\section*{Local wall equilibrium in the emptying of a long tube}

\textbf{Student:} The slowest emptying time of a long tube with an adsorbing wall is supposed to be
\begin{equation}\label{eq:result}
t_{\mathrm{eq}}=\frac{12L^2}{\pi^2 d\,v}\left(1+\frac{s v\tau}{d}\right).
\end{equation}
This treats the wall as being in equilibrium with the gas next to it at every moment. But a molecule may sit on the wall for longer than the tube would need to empty without adsorption. How can such a wall keep up?

\textbf{Lecturer:} Let us find the step that uses this assumption and then do without it. The tube has diameter $d$ and length $L\gg d$. It is closed at $x=0$ and ideally pumped at $x=L$, which means that the number density $n(x,t)$ of the gas vanishes there. Gas and wall share one temperature $T$, and molecules of mass $M$ have the mean speed $v=\sqrt{8k_BT/(\pi M)}$. A molecule that strikes the wall sticks with probability $s$, stays at that spot for a mean time $\tau$, and desorbs intact by first-order kinetics. The adsorbed layer is dilute, so $s$ and $\tau$ do not depend on coverage.

The flow is molecular, and both reflected and desorbed molecules leave the wall by the cosine law. I take as premises that transport along the tube follows Knudsen's diffusion law, with $D=dv/3$, and that the wall receives the flux $nv/4$. I also take $s\ll1$. All of these premises stay in force.

\textbf{Student:} None of them says that the wall is in equilibrium.

\textbf{Lecturer:} The balances do not need it. Let $\sigma(x,t)$ be the number of adsorbed molecules per unit area. A unit length of tube has volume $\pi d^2/4$ and wall area $\pi d$, so $w=4\sigma/d$ counts the adsorbed molecules per unit volume of tube. Since the gas diffuses and the adsorbed layer stays put, conservation of molecules reads
\begin{equation}\label{eq:balance}
\frac{\partial (n+w)}{\partial t}=D\frac{\partial^2 n}{\partial x^2},
\qquad \frac{\partial n}{\partial x}(0,t)=0,\qquad n(L,t)=0 .
\end{equation}
Per unit area and time the wall gains $snv/4$ and loses $\sigma/\tau$. Multiplying this balance by $4\tau/d$ gives
\begin{equation}\label{eq:wall}
\tau\frac{\partial w}{\partial t}=Kn-w,\qquad K=\frac{sv\tau}{d}.
\end{equation}
Local equilibrium enters here: it sets the left side of \eqref{eq:wall} to zero. Then $w=Kn$, and \eqref{eq:balance} becomes a diffusion equation with coefficient $D/(1+K)$. The boundary conditions select the modes $\cos k_mx$, with $m=0,1,2,\dots$, for which I define
\begin{equation}\label{eq:modes}
k_m=\frac{(2m+1)\pi}{2L},\qquad
t_m=\frac{1}{Dk_m^2}=\frac{t_0}{(2m+1)^2},\qquad
t_0=\frac{12L^2}{\pi^2 d\,v}.
\end{equation}
Mode $m$ decays with the time constant $(1+K)t_m$. The slowest is $t_{\mathrm{eq}}=(1+K)t_0$, which is \eqref{eq:result}, and $t_0$ is its value without adsorption.

\textbf{Student:} So you discard $\tau$ on the left of \eqref{eq:wall} and keep it on the right, inside $K$. That looks inconsistent.

\textbf{Lecturer:} It does two different jobs. Inside $K$ it sets how much the wall holds in equilibrium, and on the left it sets how far the wall lags behind the gas. In a decay with time constant $\theta$, the discarded term has $\tau/\theta$ times the magnitude of the retained term $w$. We must therefore compare $\tau$ with $\theta$, whereas you compared it with $t_0$.

To find $\theta$, keep the term. Put $n=a\cos(k_mx)\,e^{-t/\theta}$ and $w=b\cos(k_mx)\,e^{-t/\theta}$. The two balances become
\begin{equation}\label{eq:amplitudes}
\frac{a+b}{\theta}=\frac{a}{t_m},\qquad
\left(1-\frac{\tau}{\theta}\right)b=Ka .
\end{equation}
For $K>0$, eliminating $b$ gives
\begin{equation}\label{eq:dispersion}
\frac{1}{t_m}=\frac{1}{\theta}+\frac{K}{\theta-\tau},
\end{equation}
and clearing the denominators gives
\begin{equation}\label{eq:quadratic}
(\theta-t_m)(\theta-\tau)-Kt_m\theta=0 .
\end{equation}

\textbf{Student:} Now there are two times for every $m$. Why should the slowest one still belong to $m=0$?

\textbf{Lecturer:} The left side of \eqref{eq:quadratic} is positive at $\theta=0$, negative at $\theta=\tau$, and positive again for large $\theta$. Each $m$ thus has one root between zero and $\tau$ and one above $\tau$. The cosines are complete, and two distinct roots accommodate any initial pair of amplitudes, so no solution is missing. Above $\tau$ the right side of \eqref{eq:dispersion} falls monotonically as $\theta$ grows. The upper root therefore increases with $t_m$, and the largest $t_m$ is $t_0$.

For $m=0$ the quadratic is $\theta^2-(t_{\mathrm{eq}}+\tau)\theta+t_0\tau=0$, with the roots
\begin{equation}\label{eq:roots}
\theta_\pm=\frac12\left[t_{\mathrm{eq}}+\tau\pm\sqrt{(t_{\mathrm{eq}}+\tau)^2-4t_0\tau}\right].
\end{equation}
The slowest time without local equilibrium is $\theta_+$. By \eqref{eq:amplitudes}, the wall in this mode holds more than its equilibrium load, by the factor $b/(Ka)=\theta_+/(\theta_+-\tau)$.

\textbf{Student:} I cannot see \eqref{eq:result} plus a correction in that square root.

\textbf{Lecturer:} Introduce
\begin{equation}\label{eq:scaled}
f=\frac{K}{1+K},\qquad
\epsilon=\frac{\tau}{t_{\mathrm{eq}}},\qquad
y=\frac{\theta_+}{t_{\mathrm{eq}}},
\end{equation}
where $f$ is the fraction of the molecules that are on the wall in equilibrium. Since $t_0=(1-f)t_{\mathrm{eq}}$, the quadratic becomes
\begin{equation}\label{eq:y}
(y-1)(y-\epsilon)=f\epsilon .
\end{equation}
Write this as $y=1+f\epsilon/(y-\epsilon)$ and iterate from $y=1$ at fixed $f$. The first pass gives $y=1+f\epsilon$ to first order. The second has the denominator $1-(1-f)\epsilon$ and adds $f(1-f)\epsilon^2$. Hence
\begin{equation}\label{eq:correction}
\theta_+=t_{\mathrm{eq}}+f\tau+f(1-f)\frac{\tau^2}{t_{\mathrm{eq}}}+O(\epsilon^3t_{\mathrm{eq}}).
\end{equation}
The first correction is $f\tau$: one residence time, weighted by the adsorbed fraction.

\textbf{Student:} That expansion takes $\epsilon$ to be small, which is the very thing I doubt.

\textbf{Lecturer:} We can bound the remainder without it. We know that $\theta_+>\tau$, so $y>\epsilon$, and then \eqref{eq:y} forces $y>1$. The product of the roots is $t_0\tau$, so
\begin{equation}\label{eq:fast}
0<\theta_-=\frac{t_0\tau}{\theta_+}<\frac{t_0\tau}{t_{\mathrm{eq}}}=(1-f)\tau .
\end{equation}
Their sum is $t_{\mathrm{eq}}+\tau$. Subtracting $\theta_-$ from it gives
\begin{equation}\label{eq:bounds}
t_{\mathrm{eq}}+f\tau<\theta_+<t_{\mathrm{eq}}+\tau
\end{equation}
for every positive $\epsilon$. Local equilibrium underestimates the slowest time, and it does so by less than $\tau$. Everything beyond the first correction adds up to less than $(1-f)\tau$, which is $1/K$ times that correction.

\textbf{Student:} Then my objection stands. If I make $\tau$ long, the correction is as large as I please.

\textbf{Lecturer:} In seconds it is, but $t_{\mathrm{eq}}$ grows with $\tau$ too. The wall receives $nv/4$ molecules per unit area and time, and there is a wall area $4/d$ per unit volume, so a gas molecule strikes the wall at the rate $v/d$. In a flight time $t_0$ the mean number of its adsorptions is therefore
\begin{equation}\label{eq:N}
N=\frac{svt_0}{d}=\frac{12\,sL^2}{\pi^2d^2}.
\end{equation}
With this number, $K=N\tau/t_0$ and $t_{\mathrm{eq}}=t_0+N\tau$. It follows that $\epsilon=f/N$, and the relative size of the first correction is
\begin{equation}\label{eq:delta}
\delta=\frac{f\tau}{t_{\mathrm{eq}}}=\frac{f^2}{N}
=\frac{\pi^2d^2}{12\,sL^2}\left(\frac{K}{1+K}\right)^2 .
\end{equation}
The bounds \eqref{eq:bounds} turn into
\begin{equation}\label{eq:relative}
\frac{f^2}{N}<\frac{\theta_+-t_{\mathrm{eq}}}{t_{\mathrm{eq}}}<\frac{f}{N}<\frac{1}{N}.
\end{equation}
The ceiling $1/N$ does not contain $\tau$. However long the residence time, we are adding less than one stay on the wall to a time that already contains $N$ of them. So $N\gg1$ is sufficient for a small relative correction. When $K\ge1$ it is also necessary, because the lower bound is then at least $1/(4N)$.

\textbf{Student:} Why is there an extra stay at all? The factor $1+K$ already charges each adsorption its mean time $\tau$.

\textbf{Lecturer:} It charges the adsorptions that happen during the emptying. A molecule that starts on the wall must first finish the stay it is in. We can see this without modes, by computing the mean time at which a molecule leaves the tube.

Start with uniform $n=n_0$ and $w=Kn_0$, and let $A(x)$ and $B(x)$ be the integrals of $n$ and $w$ over all $t>0$. Integrating \eqref{eq:balance} over time gives $DA''=-(1+K)n_0$, with $A'(0)=0$ and $A(L)=0$. Integrating \eqref{eq:wall} gives $-\tau Kn_0=KA-B$. Thus
\begin{equation}\label{eq:AB}
A=\frac{(1+K)n_0}{2D}\,(L^2-x^2),\qquad B=KA+\tau Kn_0 .
\end{equation}
The mean exit time is the time integral of the fraction of molecules still inside:
\begin{equation}\label{eq:mean}
\bar t=\frac{1}{(1+K)n_0L}\int_0^L(A+B)\,\mathrm{d}x
=\frac{\pi^2}{12}\,t_{\mathrm{eq}}+f\tau .
\end{equation}
Local equilibrium would give $B=KA$ and lose the last term. That term is the initially adsorbed fraction $f$ times its mean wait $\tau$, and it equals the first correction in \eqref{eq:correction}.

\textbf{Student:} One premise still bothers me. In equilibrium $nv/4$ is both the flux arriving at the wall and the flux leaving it. Out of equilibrium these differ, and you assigned $nv/4$ to the arriving one. Could that choice matter as much as your correction?

\textbf{Lecturer:} Make the other choice and compare. If $nv/4$ is the leaving flux, the arriving flux is $nv/4+\partial\sigma/\partial t$, because their difference is what the wall gains. A fraction $s$ of the arriving flux sticks, so the wall balance becomes
\begin{equation}\label{eq:other}
(1-s)\frac{\partial\sigma}{\partial t}=\frac{snv}{4}-\frac{\sigma}{\tau}.
\end{equation}
This is the earlier balance with $s$ replaced by $s/(1-s)$ and $\tau$ by $(1-s)\tau$. The product $s\tau$ is unchanged, and with it $K$, $f$ and $t_{\mathrm{eq}}$. The first correction becomes $(1-s)f\tau$. The two choices differ by the fraction $s$ of the correction, which is why I took $s\ll1$.

\textbf{Student:} Then put in numbers. I have hydrogen chloride, of molecular mass 36.46 amu, in a heated steel exhaust line of diameter 25 mm and length 2.5 m at 420 K. The line is shut at one end and pumped at the other. It starts at 0.001 Pa, with no other gas present.

\textbf{Lecturer:} For the wall I use a model with an assumed sticking probability of 0.001, independent of temperature, and the residence time
\begin{equation}\label{eq:arrhenius}
\tau=\tau_*\exp\!\left(\frac{E}{k_BT}\right),
\end{equation}
with an assumed prefactor $\tau_*$ of 0.1 ps and an assumed desorption energy $E$ of 1.1 eV. The numbers that follow belong to this model wall and are not measured properties of steel. The mean speed is 494 m/s and the residence time is 1.58 s. Without adsorption the line would have a slowest time $t_0$ of 0.615 s. So $\tau$ exceeds $t_0$, the case you were worried about.

\textbf{Student:} Do the premises of molecular flow and a dilute layer hold there?

\textbf{Lecturer:} With an assumed hard-sphere diameter $d_c$ of 0.4 nm, the mean free path $k_BT/(\sqrt2\,\pi d_c^2p)$ at the starting pressure $p$ is 8.16 m, or 326 tube diameters. The starting coverage is $\sigma=sn_0v\tau/4$ with $n_0=p/(k_BT)$. It fills 0.34\% of an assumed 10 sites per square nanometre.

Now the result. We have $K=31.3$, $f=0.969$ and $N=12.2$. Local equilibrium gives a slowest time of 19.86 s. The first correction adds 1.53 s, which is 7.72\%. The full root $\theta_+$ is 21.40 s. It lies 3.5 ms above the corrected value, inside the 49 ms allowed by \eqref{eq:bounds}. In the slowest mode the wall holds 8.0\% more than its equilibrium load.

\textbf{Student:} I would turn up the heating. A shorter residence time should bring the wall closer to equilibrium.

\textbf{Lecturer:} It does so through $f$ alone, because at fixed $s$ the number $N$ does not depend on temperature. Here is the same line at four temperatures:

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\tau$ (s) & $K$ & $t_{\mathrm{eq}}$ (s) & $\theta_+$ (s) & $\delta$ (\%) \\
\hline
380 & 38.8 & 729 & 472.4 & 511.1 & 8.20 \\
420 & 1.58 & 31.3 & 19.86 & 21.40 & 7.72 \\
460 & 0.113 & 2.33 & 1.958 & 2.038 & 4.02 \\
500 & 0.0122 & 0.264 & 0.7128 & 0.7154 & 0.358 \\
\hline
\end{tabular}
\end{center}

Between the first two rows $t_{\mathrm{eq}}$ falls by a factor of 24, yet $\delta$ stays within a few tenths of a percentage point to one point of its ceiling $1/N$, which is 8.22\%, or closer still. To bring $\delta$ down to a quarter of the ceiling you must reach $K=1$, which in this model happens at 475 K. At that temperature the wall holds just half of the molecules.

Temperature is varied continuously in the plot, which shows the full relative correction $(\theta_+-t_{\mathrm{eq}})/t_{\mathrm{eq}}$ between the bounds $f^2/N$ and $f/N$ of \eqref{eq:relative}, for the same line with $s=0.001$ and $E=1.1$ eV. The full result stays close to the lower bound, the first correction $\delta$, and falls toward zero as heating empties the wall. On cooling, all three curves level off at the ceiling of 8.22\%, although $\tau$ keeps growing exponentially.

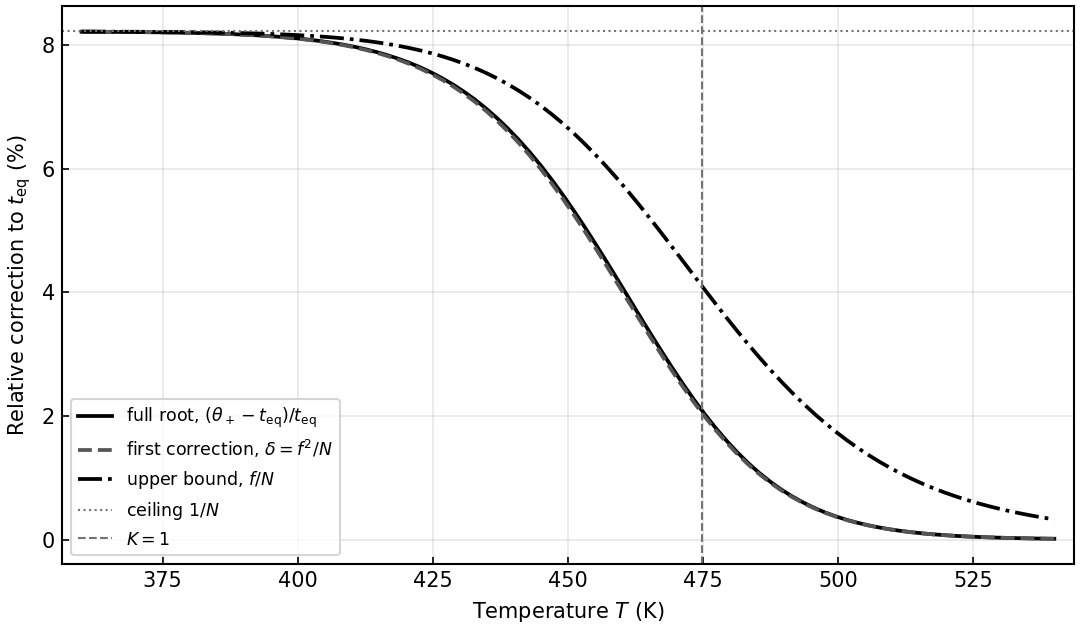

\textbf{Student:} Then the size of the correction hangs on your assumed sticking probability.

\textbf{Lecturer:} It does, since $N$ is proportional to $s$. At 420 K, with $\tau$ unchanged, an assumed $s$ of 0.01 gives $N=122$ and a first correction of 0.82\%. An assumed $s$ of 0.0001 gives $N=1.22$ and a first correction of 47\%, while the full root exceeds $t_{\mathrm{eq}}$ by 52\%.

You can turn this into a condition that needs no value of $\tau$. Under our premises of Knudsen diffusion, an ideal pump and a dilute, isothermal layer with $s\ll1$, \eqref{eq:relative} guarantees that dropping local equilibrium lengthens the slowest time by less than a chosen fraction $\eta$ whenever
\begin{equation}\label{eq:criterion}
s\ge\frac{\pi^2d^2}{12\,\eta L^2}.
\end{equation}
For your line and a tolerance of 1\%, a sticking probability of 0.00822 or more is enough.